# Volmer and Hill–de Boer isotherms from two-dimensional equations of state

## Statement

Let $\sigma$ be the area per adsorbed molecule, $\pi$ the spreading pressure, $T$ the temperature and $k$ the Boltzmann constant. Suppose that a mobile film obeys the two-dimensional van der Waals equation

$$\left(\pi+\frac{a}{\sigma^2}\right)(\sigma-b)=kT ,\qquad a\ge 0,\; b>0, \tag{1}$$

with $a$ and $b$ independent of $T$, and that it is in equilibrium with an ideal gas at pressure $P$. Define the coverage $\theta=b/\sigma$, so that $0<\theta<1$.

**(i) Isotherm.** With $c=2a/(bkT)$ and a Henry constant $K(T)$,

$$KP=\frac{\theta}{1-\theta}\,\exp\!\left(\frac{\theta}{1-\theta}-c\,\theta\right). \tag{2}$$

This is the Hill–de Boer isotherm. For $a=0$ it becomes the Volmer isotherm, $KP=\frac{\theta}{1-\theta}\exp\frac{\theta}{1-\theta}$.

**(ii) Condensation.** The film separates into a dilute and a dense phase if and only if $c>27/4$. The critical point lies at

$$\theta_c=\frac13,\qquad kT_c^{2D}=\frac{8a}{27b},\qquad \pi_c=\frac{a}{27b^2}. \tag{3}$$

**(iii) Film and bulk fluid.** If the molecules have a hard core and an $r^{-6}$ attraction, and the same pair potential fixes the van der Waals constants in two and in three dimensions by the rule of section 5, then $T_c^{2D}=\tfrac12T_c^{3D}$.

**(iv) Isosteric heat.** With $q_{st}=kT^2(\partial\ln P/\partial T)_\theta$, a homogeneous film has $q_{st}=q_0(T)+2a\theta/b$, where $q_0=-kT^2\,d\ln K/dT$.

## Premises and conventions

1. The adsorbent is inert: its own thermodynamic state does not depend on the coverage.
2. The surface is laterally uniform, and the film on an area $A$ is described by $T$, $A$ and the number $N$ of adsorbed molecules. This number is the surface excess over a gas that continues unchanged up to the surface. The surface density is $n=N/A=1/\sigma$.
3. The film is large enough for its free energy to be extensive in $A$ and $N$. Energies of the boundaries between film phases are left out.
4. The gas is ideal, so its chemical potential is $\mu=\mu^\circ(T)+kT\ln(P/P^\circ)$.

The spreading pressure is defined by $\pi=-(\partial F/\partial A)_{T,N}$, where $F$ is the Helmholtz energy of the film. It is positive when the film tends to expand.

## Proof

### 1. The Gibbs adsorption equation

For the film,

$$dF=-S\,dT-\pi\,dA+\mu\,dN .$$

Since $F$ is extensive in $A$ and $N$ at fixed $T$, Euler's theorem gives $F=-\pi A+\mu N$. Taking the differential of this expression and subtracting the first one leaves

$$A\,d\pi=S\,dT+N\,d\mu .$$

At constant temperature this is $d\pi=n\,d\mu$. In equilibrium the film and the gas have the same chemical potential, so $d\mu=kT\,d\ln P$ and

$$d\ln P=\frac{\sigma}{kT}\,d\pi\qquad (T\ \text{constant}). \tag{4}$$

### 2. Integration to the isotherm

Solving equation (1) for the spreading pressure gives

$$\pi=\frac{kT}{\sigma-b}-\frac{a}{\sigma^2}.$$

Insert $\sigma=b/\theta$. The first term becomes $(kT/b)\,\theta/(1-\theta)$. The second is $a\theta^2/b^2=(kT/b)\,c\,\theta^2/2$. The reduced spreading pressure is therefore

$$p(\theta)\equiv\frac{\pi b}{kT}=\frac{\theta}{1-\theta}-\frac c2\theta^2 . \tag{5}$$

In these variables equation (4) reads $d\ln P=dp/\theta$. Differentiation of (5) gives $dp/d\theta=(1-\theta)^{-2}-c\,\theta$, and hence

$$\frac{d\ln P}{d\theta}=\frac{1}{\theta(1-\theta)^2}-c . \tag{6}$$

The partial-fraction decomposition

$$\frac1{\theta(1-\theta)^2}=\frac1\theta+\frac1{1-\theta}+\frac1{(1-\theta)^2}$$

integrates term by term to

$$\ln P=\ln\frac{\theta}{1-\theta}+\frac1{1-\theta}-c\,\theta+\text{constant}.$$

Because $1/(1-\theta)=1+\theta/(1-\theta)$, the 1 can be absorbed in the constant. Call the new constant $-\ln K$. It depends on $T$ but not on $\theta$, and the result is equation (2).

The meaning of $K$ follows from the limit of small coverage. The right-hand side of (2) divided by $\theta$ tends to 1 as $\theta\to0$, so

$$K=\lim_{P\to0}\frac{\theta}{P}.$$

This limit is taken on the dilute branch. The equation of state fixes the shape of the isotherm, while $K$ carries the binding to the surface. Setting $a=0$ gives $c=0$ and the Volmer isotherm. This proves (i).

### 3. Stability and the critical point

Write $g(\theta)=\ln(KP)$ for the logarithm of (2):

$$g(\theta)=\ln\frac{\theta}{1-\theta}+\frac{\theta}{1-\theta}-c\,\theta .$$

Let $f=F/A$ be the free energy per area. At fixed $T$, $\mu=df/dn$. Since $n=\theta/b$ and $d\mu=kT\,dg$, the curvature of $f$ is

$$\frac{d^2f}{dn^2}=bkT\,\frac{dg}{d\theta}.$$

Where $dg/d\theta<0$, $f$ is concave. A homogeneous film then lowers its free energy by dividing into two equal areas of densities $n+\delta$ and $n-\delta$ with small $\delta$, so it is unstable. If $f$ is strictly convex on the whole interval, every division into different densities raises the free energy, and the film stays homogeneous.

By (6), the sign of $dg/d\theta$ is that of $h(\theta)-c$, where $h=1/[\theta(1-\theta)^2]$. Its derivative is

$$h'(\theta)=\frac{3\theta-1}{\theta^2(1-\theta)^3}.$$

Thus $h$ falls from infinity to its minimum at $\theta=1/3$ and then rises to infinity. The minimum is $h(1/3)=3\cdot\frac94=\frac{27}4$. Two cases follow.

- For $c\le27/4$, $dg/d\theta$ is positive, except for a single zero at $\theta=1/3$ when $c=27/4$. Then $f$ is strictly convex and there is no condensation. The Volmer film, with $c=0$, belongs to this case.
- For $c>27/4$, $h=c$ has two solutions $\theta_-<1/3<\theta_+$. Between them the homogeneous film is unstable.

At the boundary between the cases, both $dg/d\theta$ and $d^2g/d\theta^2=h'$ vanish at $\theta_c=1/3$. Setting $2a/(bkT_c)=27/4$ gives $kT_c^{2D}=8a/(27b)$. Equation (5) gives $p_c=\frac12-\frac{27}{8}\cdot\frac19=\frac18$, so $\pi_c=kT_c^{2D}/(8b)=a/(27b^2)$. These are the values in (3).

### 4. The coexisting phases

Let $c>27/4$. The function $g$ rises from $-\infty$ to a maximum at $\theta_-$, falls to a minimum at $\theta_+$, and rises to $+\infty$. For each $y$ between $g(\theta_+)$ and $g(\theta_-)$, the equation $g(\theta)=y$ has three solutions $\theta_g<\theta_m<\theta_l$. The outer two lie on stable branches. They coexist when their spreading pressures are also equal.

Define $\Delta(y)=p(\theta_l)-p(\theta_g)$. From $dp=\theta\,dg$ and $g=y$ at both ends,

$$\frac{d\Delta}{dy}=\theta_l-\theta_g>0 .$$

Integrating $dp=\theta\,dg$ by parts gives

$$\Delta(y)=-\int_{\theta_g}^{\theta_l}\left[g(\theta)-y\right]d\theta .$$

At the lower end, $y=g(\theta_+)$, the points $\theta_m$ and $\theta_l$ merge. The integrand is positive inside the interval, so $\Delta<0$. At the upper end, $y=g(\theta_-)$, the points $\theta_g$ and $\theta_m$ merge. The integrand is negative inside the interval, so $\Delta>0$. A continuous increasing function with these end values has exactly one zero $y^*$. There is therefore exactly one coexistence pressure, $P^*=e^{y^*}/K$, and it satisfies the equal-area rule $\int_{\theta_g}^{\theta_l}(g-y^*)\,d\theta=0$.

At given $T$ and $\mu$, the stable state has the lowest grand potential $F-\mu N=-\pi A$, and hence the highest $\pi$. For $y<y^*$ this is the dilute state, and for $y>y^*$ the dense one. The equilibrium coverage thus jumps from $\theta_g$ to $\theta_l$ at $P^*$, which completes the proof of (ii).

The two coverages can be written with one parameter. Put $w=\theta/(1-\theta)$ and

$$w_g=\lambda e^{-u},\qquad w_l=\lambda e^{u},\qquad u>0 .$$

With $S=\sinh u$, $C=\cosh u$ and $D=(1+w_g)(1+w_l)=1+2\lambda C+\lambda^2$, the relation $\theta=w/(1+w)$ yields

$$\theta_l-\theta_g=\frac{2\lambda S}{D},\qquad \theta_l+\theta_g=\frac{2\lambda(C+\lambda)}{D}.$$

Equality of $p$ means $2\lambda S=\frac c2(\theta_l-\theta_g)(\theta_l+\theta_g)$, from which

$$c=\frac{D^2}{\lambda(C+\lambda)} . \tag{7}$$

Equality of $g$ means $2u+2\lambda S=c(\theta_l-\theta_g)$. Substituting (7) turns this into $(u+\lambda S)(C+\lambda)=SD$. After expansion the terms in $\lambda^2$ cancel, and

$$\lambda=\frac{uC-S}{SC-u}. \tag{8}$$

For $u>0$ the numerator is positive, because it vanishes at $u=0$ and has the derivative $uS>0$. The denominator is positive because $SC=\frac12\sinh2u>u$. Equations (7) and (8) give the coexistence curve. As $u\to0$, the numerator behaves as $u^3/3$ and the denominator as $2u^3/3$. Hence $\lambda\to1/2$, both coverages tend to $1/3$, and $c\to27/4$.

### 5. The ratio of critical temperatures

Let the pair potential be infinite for $r<d$ and

$$u(r)=-\varepsilon\left(\frac dr\right)^6\qquad(r>d).$$

The van der Waals constants are assigned by two premises, used in the same way for dimension $D=2$ and $D=3$. In this section $D$ denotes the dimension, and $S_D$ is the measure of the unit sphere: $S_2=2\pi$, $S_3=4\pi$.

**Core.** The constant $b_D$ reproduces the second virial coefficient of the hard core. Expanding $kT/(\sigma-b)=kT(n+bn^2+\dots)$ identifies $b$ with this coefficient, which is half the excluded region of a pair:

$$b_D=\frac12\int_0^d S_D\,r^{D-1}dr=\frac{S_Dd^D}{2D}.$$

**Attraction.** The molecules around a given one have uniform density outside the core. In the film the attractive energy is then

$$E=\frac N2\,n\int_d^\infty u(r)\,2\pi r\,dr=-\frac{aN^2}{A}.$$

It contributes $-(\partial E/\partial A)_N=-a/\sigma^2$ to $\pi$, as equation (1) requires. The same argument with volume in place of area holds in the bulk, so

$$a_D=\frac{\varepsilon S_Dd^6}{2}\int_d^\infty r^{D-7}dr=\frac{\varepsilon S_Dd^D}{2(6-D)} .$$

The ratio is $a_D/b_D=\varepsilon D/(6-D)$. It equals $\varepsilon/2$ in the film and $\varepsilon$ in the bulk.

The bulk equation $(p_3+a_3/v^2)(v-b_3)=kT$, with pressure $p_3$ and volume per molecule $v$, has the form of (1). Its critical temperature is therefore given by $kT_c^{3D}=8a_3/(27b_3)$. Consequently

$$kT_c^{2D}=\frac{4\varepsilon}{27},\qquad kT_c^{3D}=\frac{8\varepsilon}{27},\qquad \frac{T_c^{2D}}{T_c^{3D}}=\frac12 ,$$

which proves (iii). For this potential the interaction parameter of the film is $c=\varepsilon/(kT)$.

### 6. The isosteric heat

Take the logarithm of (2) and differentiate at constant $\theta$. Since $c$ is proportional to $1/T$, $dc/dT=-c/T$ and

$$\left(\frac{\partial\ln P}{\partial T}\right)_\theta=-\frac{d\ln K}{dT}+\frac{c\,\theta}{T}.$$

Multiplication by $kT^2$ gives $q_{st}=q_0+ckT\theta=q_0+2a\theta/b$, which proves (iv). The attraction between the molecules raises the isosteric heat linearly with coverage.

## Numerical illustration: a model of O$_2$ on graphite

Consider a submonolayer of O$_2$ on the basal plane of graphite at 70 K. Each molecule is represented by a disc with the pair potential of section 5. The assumed parameters are $\varepsilon=$ 45 meV and $d=$ 3 Å, together with an assumed Henry constant $K=$ 0.1 Pa$^{-1}$ at this temperature. The results below belong to this model.

**Critical temperatures.** The constants of the film are $b=\pi d^2/2=$ 0.141 nm² and $a=\pi\varepsilon d^2/4=$ 3.18 meV nm². They give $T_c^{2D}=$ 77.4 K, and the same potential gives $T_c^{3D}=$ 155 K.

**Interaction parameter.** At 70 K, $c=\varepsilon/(kT)=$ 7.46. This exceeds $27/4=$ 6.75, so the model film condenses.

**Coexistence.** Solving (7) with (8) for this $c$ gives $u=$ 0.978 and $\lambda=$ 0.454. The coverages follow from $\theta=w/(1+w)$.

To express the densities per surface cell of graphite, take the lattice constant 2.461 Å (300 K; compiled value listed by Wikipedia). The hexagonal cell has the area $A_{cell}=\frac{\sqrt3}{2}a_{lat}^2=$ 0.0525 nm², and it holds on average $\theta A_{cell}/b$ molecules. The cell serves here as a unit of area, since the model surface is laterally uniform.

| Quantity | Dilute phase | Dense phase |
|---|---:|---:|
| Coverage $\theta$ | 0.146 | 0.547 |
| Area per molecule $b/\theta$ (nm²) | 0.969 | 0.258 |
| Molecules per graphite surface cell | 0.0542 | 0.203 |
| $q_{st}-q_0=\varepsilon\theta$ (meV) | 6.57 | 24.6 |

Both phases have the spreading pressure $\pi=(kT/b)\,p=$ 3.90 meV/nm². Equation (2) gives $KP^*=$ 0.0682 for either coverage, and thus a condensation pressure $P^*=$ 0.682 Pa.

Unlike the critical isotherm, $c=27/4$, which never falls, the isotherm of the model film at 70 K, $c=$ 7.46, passes through a maximum and a minimum when $KP$ from equation (2) is plotted against $\theta$. The horizontal line marks $KP^*$, and it meets the outer branches of the film's isotherm at the coexisting coverages $\theta_g$ and $\theta_l$. Between these coverages the equilibrium film follows the horizontal line instead of the loop.

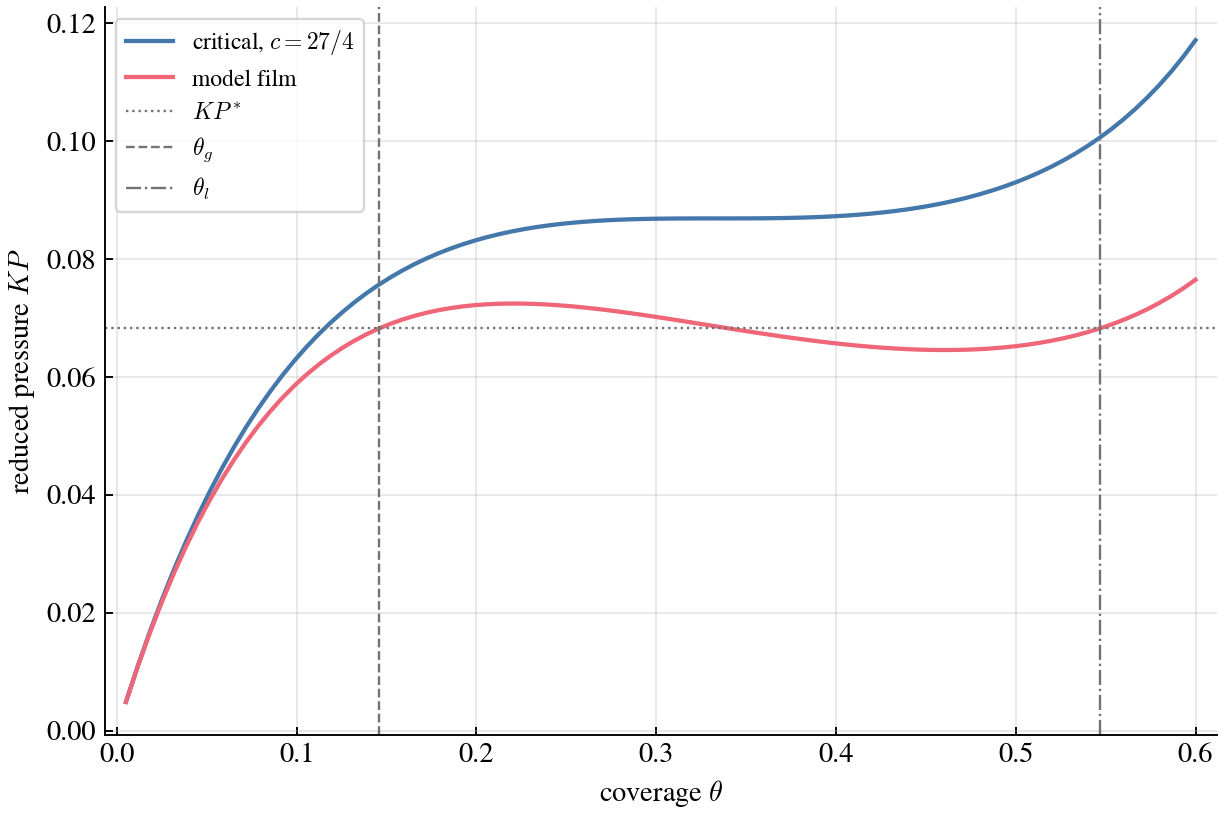

**Division of the surface.** For a mean coverage $\bar\theta=$ 0.3, which lies between the two values, let $x$ be the fraction of the area covered by the dense phase. Conservation of molecules requires $\bar\theta=x\theta_l+(1-x)\theta_g$, so

$$x=\frac{\bar\theta-\theta_g}{\theta_l-\theta_g}.$$

The dense phase then covers a fraction 0.384 of the surface, and the dilute phase covers the remainder.